\section*{Period contraction of a Mo/Si mirror by Mo$_5$Si$_3$ growth}

\subsection*{1. Premises and the model mirror}

A multilayer mirror has a period made of one Mo layer of thickness $h_{\mathrm{Mo}}$ and one Si layer of thickness $h_{\mathrm{Si}}$, so $d_0=h_{\mathrm{Mo}}+h_{\mathrm{Si}}$. Annealing forms a total thickness $t$ of the compound MoSi$_x$ in each period, summed over both interfaces. Four premises hold throughout:
\begin{itemize}
\item the mirror area is fixed, so a volume change appears as a thickness change;
\item no atoms enter or leave a period;
\item the compound forms from elemental Mo and Si, and no other compound forms;
\item each phase has a constant molar volume.
\end{itemize}

The volumes $V_{\mathrm{Mo}}$ and $V_{\mathrm{Si}}$ are per mole of atoms. The volume $V_c$ is per mole of MoSi$_x$, that is, per mole of Mo atoms in the compound. For Mo$_5$Si$_3$ this means $x=3/5$ and $V_c=V(\mathrm{Mo_5Si_3})/5$.

The model mirror has $h_{\mathrm{Mo}}=2.8$ nm, $h_{\mathrm{Si}}=4.2$ nm and $t=0.5$ nm. Its molar volumes are assumed: $V_{\mathrm{Mo}}=9.4$, $V_{\mathrm{Si}}=12$ and $V(\mathrm{Mo_5Si_3})=69$ cm$^3$/mol. Hence $V_c=13.8$ cm$^3$/mol. All numbers below belong to this model.

\subsection*{2. Dimensional analysis, then the atom count}

\textbf{Predict.} The change $\Delta d$ can depend on $t$, $V_{\mathrm{Mo}}$, $V_{\mathrm{Si}}$, $V_c$ and $x$. How can $t$ enter?

Length and amount of substance are two independent dimensions. Six quantities therefore give four dimensionless groups:
\begin{equation}
\frac{\Delta d}{t}=F\!\left(\frac{V_{\mathrm{Mo}}}{V_c},\frac{V_{\mathrm{Si}}}{V_c},x\right).
\end{equation}
The change is proportional to $t$, and a common factor in all molar volumes cancels.

The function $F$ follows from counting atoms. A compound layer of thickness $t$ holds $t/V_c$ moles of Mo and $xt/V_c$ moles of Si per unit area. These atoms previously filled the thicknesses $tV_{\mathrm{Mo}}/V_c$ and $xtV_{\mathrm{Si}}/V_c$. Adding the new layer and removing the consumed ones gives
\begin{equation}
\Delta d=-Ct,\qquad C=\frac{V_r}{V_c}-1,\qquad V_r=V_{\mathrm{Mo}}+xV_{\mathrm{Si}}.
\label{eq:main}
\end{equation}
A positive $C$ means contraction.

For the model, $V_r=16.6$ cm$^3$/mol and $C=0.203$. The period changes by $-0.101$ nm, or $-1.45$ percent of $d_0=7.0$ nm.

\textbf{Check your units of counting.} What happens if $x=3/5$ is combined with the volume of the whole Mo$_5$Si$_3$ unit? The bracket becomes $-0.759$, and the contraction turns into a false expansion. The formula needs one Mo atom per compound unit.

\subsection*{3. Small and large molar volumes}

A crossover here is the point where two competing leading terms have equal magnitude.

\textbf{Predict.} With $V_r$ fixed, what does $C$ do as $V_c$ runs from very small to very large?

Set $r=V_c/V_r$. Then $C=1/r-1$, and
\begin{equation}
C\simeq\frac1r\quad(r\ll1),\qquad C\simeq-1+\frac1r\quad(r\gg1).
\end{equation}
The leading correction at small $r$ is $-1$; at large $r$ it is $1/r$. The magnitudes of the leading terms, $1/r$ and 1, meet at $r=1$, where $C$ also changes sign. Near that point, put $\varepsilon=1-r$:
\begin{equation}
C=\frac{\varepsilon}{1-\varepsilon}=\varepsilon+\varepsilon^2+\dots
\end{equation}
The model has $r=0.831$, on the contracting side.

Differentiating $C$ at fixed $V_r$ gives its relative response to $V_c$:
\begin{equation}
\frac{d\ln C}{d\ln V_c}=-\frac{1+C}{C}.
\end{equation}
In the model the magnitude is $5.93$: to first order, a relative error in $V_c$ is multiplied by this factor in $C$.

The elemental volumes enter through the sum $V_r$. At fixed $x$ and $V_c$, small $V_{\mathrm{Si}}$ gives $C\simeq V_{\mathrm{Mo}}/V_c-1$ with correction $xV_{\mathrm{Si}}/V_c$. Large $V_{\mathrm{Si}}$ gives $C\simeq xV_{\mathrm{Si}}/V_c$ with correction $V_{\mathrm{Mo}}/V_c-1$. For $V_{\mathrm{Mo}}$ the two elemental terms exchange roles. They are equal at $V_{\mathrm{Si}}=V_{\mathrm{Mo}}/x$, which is $15.7$ cm$^3$/mol in the model. The assumed $V_{\mathrm{Si}}$ lies below it, so Mo supplies the larger part of the consumed thickness.

\subsection*{4. Small and large silicon content}

Changing $x$ also changes $V_c$, so a scaling law in $x$ needs a rule that links them. Take a model family in which each mole of Si adds a constant volume $u$ to the compound: $V_c=V_{\mathrm{Mo}}+xu$, with $0<u<V_{\mathrm{Si}}$. Equation~\eqref{eq:main} becomes
\begin{equation}
C(x)=C_\infty\frac{x}{x+x_c},\qquad C_\infty=\frac{V_{\mathrm{Si}}}{u}-1,\qquad x_c=\frac{V_{\mathrm{Mo}}}{u}.
\end{equation}

\textbf{Predict.} Does doubling $x$ double $C$?

The two regimes answer the question:
\begin{align}
C&\simeq C_\infty\frac{x}{x_c}\left(1-\frac{x}{x_c}\right),&x&\ll x_c,\\
C&\simeq C_\infty\left(1-\frac{x_c}{x}\right),&x&\gg x_c.
\end{align}
Growth is linear at first and then saturates, with the crossover at $x=x_c$. Fitting $u$ to the model Mo$_5$Si$_3$ gives $u=7.33$ cm$^3$/mol, $x_c=1.28$ and $C_\infty=0.636$. The composition $x=3/5$ lies below the crossover. Doubling it multiplies $C$ by $1.52$, less than two.

The silicon content $x$ is varied in the plot of $C(x)$ and its two leading forms on logarithmic axes, with $V_{\mathrm{Mo}}=9.4$, $V_{\mathrm{Si}}=12$ and $u=7.33$ cm$^3$/mol held fixed. The full curve leaves the linear form and bends towards $C_\infty$. At $x_c$, where the leading forms meet, it reaches half of $C_\infty$.

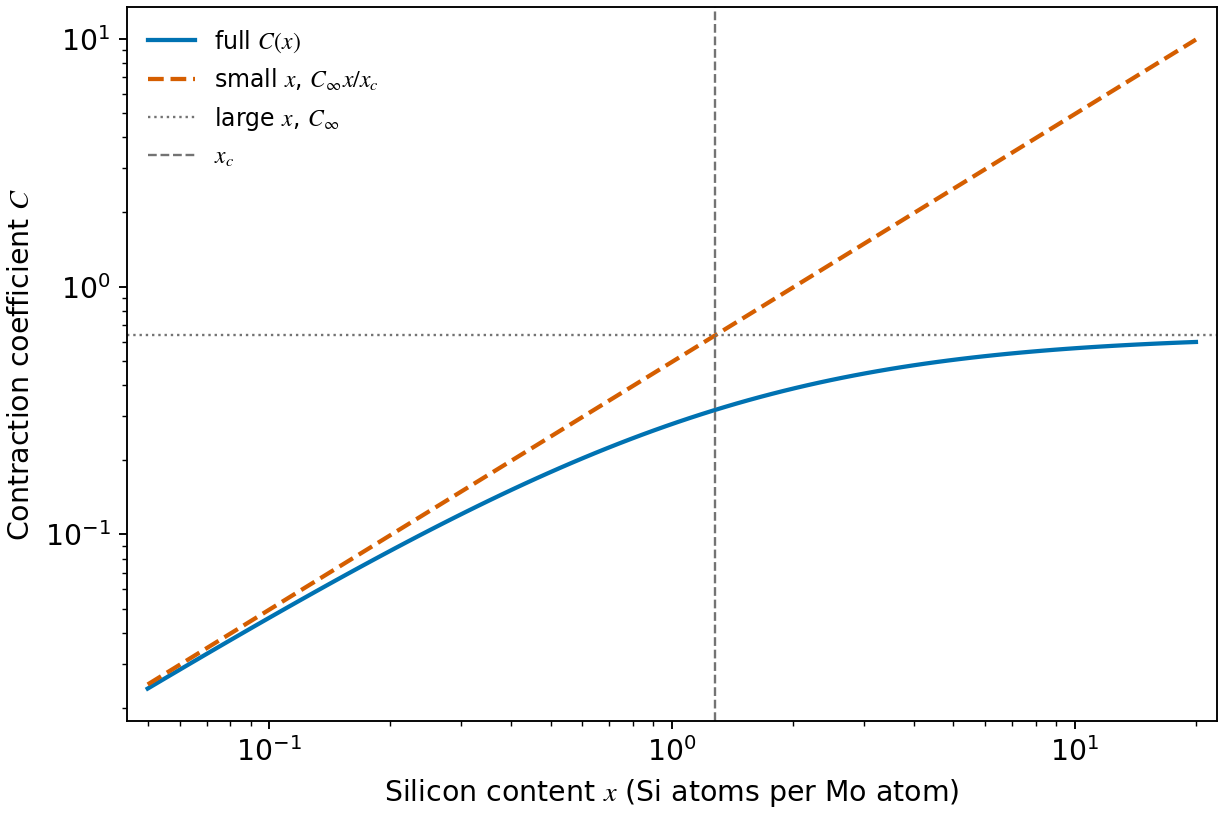

\subsection*{5. Small and large reacted thickness}

Equation~\eqref{eq:main} has no quadratic correction in $t$. The straight line ends when one element is exhausted:
\begin{equation}
t_{\max}=V_c\,\min\!\left(\frac{h_{\mathrm{Mo}}}{V_{\mathrm{Mo}}},\frac{h_{\mathrm{Si}}}{xV_{\mathrm{Si}}}\right).
\end{equation}

\textbf{Predict.} Which element runs out first in the model mirror?

The Mo limit is $4.11$ nm and the Si limit is $8.05$ nm, so Mo runs out first. The largest period change is then $-0.834$ nm. Further annealing leaves the period unchanged under the stated premises.

Now vary the Mo fraction $\gamma=h_{\mathrm{Mo}}/d_0$ at fixed $d_0$. The final change after complete reaction has two linear branches:
\begin{equation}
\frac{\Delta d_{\mathrm{f}}}{d_0}=-CV_c\,\min\!\left(\frac{\gamma}{V_{\mathrm{Mo}}},\frac{1-\gamma}{xV_{\mathrm{Si}}}\right).
\end{equation}
Neither branch has a higher-order correction. They meet at
\begin{equation}
\gamma_*=\frac{V_{\mathrm{Mo}}}{V_{\mathrm{Mo}}+xV_{\mathrm{Si}}},
\qquad
\left.\frac{\Delta d_{\mathrm{f}}}{d_0}\right|_{\gamma_*}=-\frac{C}{1+C}.
\end{equation}
At $\gamma_*$ both elements are used up together. The model has $\gamma=0.400$ and $\gamma_*=0.566$.

\subsection*{6. From period to peak wavelength}

Let the refractive index be $n=1-\delta$, and neglect absorption in the phase condition. Identify the first-order peak at normal incidence with a round-trip optical path of one wavelength per period:
\begin{equation}
2\int_0^d n\,dz=\lambda .
\end{equation}
Take $\delta=(r_e\lambda^2/2\pi)\sum_j N_jf_j$, where $r_e$ is the classical electron radius, $N_j$ is the number density of element $j$ and $f_j$ is its real scattering factor. The factors $f_j$ are held constant over the shift.

\textbf{Predict.} The reaction makes the period denser. Does the integral of $\delta$ over one period change at fixed $\lambda$?

It does not, because the integral counts atoms per unit area, and these are conserved. Write it as $\kappa\lambda^2$, with constant $\kappa>0$. The phase condition becomes
\begin{equation}
2\kappa\lambda^2+\lambda=2d,\qquad
\lambda=\frac{\sqrt{1+16\kappa d}-1}{4\kappa}.
\label{eq:lambda}
\end{equation}
Dimensional analysis is visible here: $\lambda/d$ depends on the single group $\kappa d$. The regimes of this equation are
\begin{align}
\lambda&\simeq2d(1-4\kappa d),&\kappa d&\ll1,\\
\lambda&\simeq\sqrt{\frac d\kappa}\left(1-\frac1{4\sqrt{\kappa d}}\right),&\kappa d&\gg1.
\end{align}
The second line is an algebraic limit of the adopted phase condition. The leading forms meet at $\kappa d=1/4$.

Define the mean decrement before annealing as $\bar\delta=\kappa\lambda_0^2/d_0$. Then $\lambda_0=2d_0(1-\bar\delta)$. Differentiating the phase condition gives $\lambda'=2/(1+4\kappa\lambda)$ and $\lambda''=-16\kappa/(1+4\kappa\lambda)^3$. At the starting point, $1+4\kappa\lambda_0=(1+\bar\delta)/(1-\bar\delta)$. With $y=\Delta d/d_0$, the Taylor series is
\begin{equation}
\frac{\Delta\lambda}{\lambda_0}=\frac{y}{1+\bar\delta}-\frac{\bar\delta\,y^2}{(1+\bar\delta)^3}+\dots
\label{eq:shift}
\end{equation}
Small $\bar\delta$ makes the relative shifts of peak and period nearly equal, with the leading factor $1-\bar\delta$. The magnitude of the quadratic term relative to the linear one is $\bar\delta|y|/(1+\bar\delta)^2$. It is at most $|y|/4$, since $(1+\bar\delta)^2\ge4\bar\delta$.

For an assumed $\bar\delta=0.03$, the model has $\kappa d_0=0.00797$, below the crossover. Equation~\eqref{eq:lambda} moves the peak from $13.58$ nm to $13.39$ nm, a shift of $-0.191$ nm. The relative peak shift is $0.9713$ times the relative period change.

\subsection*{7. When is the shift large for the mirror?}

Let the reflectance peak have an assumed full width $b\lambda_0$ with $b=0.04$. Call the shift large when it exceeds half this width.

\textbf{Predict.} How does the threshold thickness scale with $C$?

Setting the linear term of \eqref{eq:shift} equal in magnitude to $b/2$ gives
\begin{equation}
t_b=\frac{b\,d_0(1+\bar\delta)}{2C}.
\end{equation}
At fixed $\bar\delta$, the threshold varies as $1/C$ and grows in proportion to $b$ and $d_0$. In the model it is $0.711$ nm. The reacted thickness lies below this threshold, and the threshold lies below the Mo exhaustion limit. Continued annealing can therefore carry this mirror into the large-shift regime before its Mo is used up.

\textbf{Final exercise.} Keep all model parameters but double $t$. Predict the new period change before reading on.

Linearity doubles it to $-0.203$ nm, since the doubled thickness is still below $t_{\max}$. The doubled thickness exceeds $t_b$, so the mirror has crossed into the large-shift regime.